# Why a layer's screening survives where its dielectric function is 1

In a bulk insulator, a long-wave potential is reduced by a constant factor $\varepsilon$. The bare interaction $v=4\pi/q^2$ and the screened one, $W=v/\varepsilon$, then run parallel on logarithmic axes as the wave number $q$ goes to zero. Here is the counterpart for a single insulating layer: a model 10 bohr thick, polarizable only in its plane, with interactions averaged over the thickness (bars) and given in atomic units.

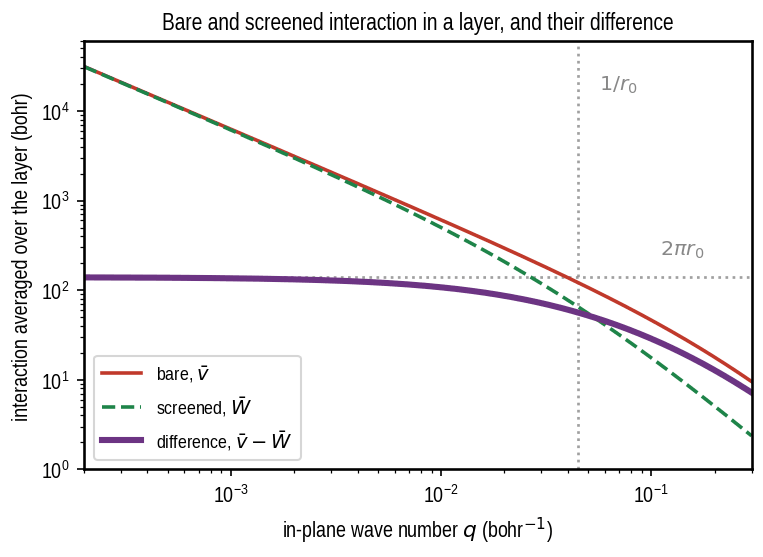

Towards the left, the red and green curves merge, so their ratio $\varepsilon$ tends to 1. Yet the purple curve, their difference, does not vanish. It levels off.

## The same bound charge, a different field

What carries over is the response. In both systems the gap makes the bound charge proportional to $q^2$ times the total potential. This charge acts back through the bare interaction, so

$$v-W = v\,(\alpha q^2)\,W,$$

where $\alpha$ is the polarizability, per volume in the bulk and per area in the layer.

In the bulk, $v\propto 1/q^2$ cancels the $q^2$, and the difference diverges along with $W$. In the layer, most of a long wave's field runs through vacuum, and both interactions approach $2\pi/q$. Their two factors of $1/q$ exactly use up the $q^2$:

$$\bar v-\bar W\to(2\pi)^2\alpha=2\pi r_0,\qquad r_0=2\pi\alpha.$$

The plateau exists because a vanishing fraction is taken from a diverging interaction.

The figure gives the length $r_0$ twice. Divide the plateau height by $2\pi$, then take the inverse of the wave number at the vertical dotted line: both give about 22 bohr. One length sets how much interaction is removed and the scale on which the plateau bends down.

Where green and purple cross, half of the bare interaction has been screened away, so $\varepsilon=2$. For an infinitely thin sheet, $\varepsilon=1+r_0q$, and the crossing would sit on the vertical line. Here it lies slightly to the right, because spreading the charge over the thickness weakens its interaction with itself.

## What changes at $q=0$

In real space, the plateau is the integral of $v-W$ over the whole plane. It is finite because the difference falls off as $1/R^3$ with in-plane distance $R$. In the bulk, the difference keeps a $1/R$ tail, and its integral over space diverges.

This changes a familiar numerical recipe. On a grid of wave numbers, one can average the bulk $v$ over the cell around $q=0$ and multiply by the limiting value of $1/\varepsilon-1$. That captures the singular part of the screening there. In the layer the same recipe multiplies by zero and discards the plateau. The product must be averaged as a whole: the purple curve, with a minus sign.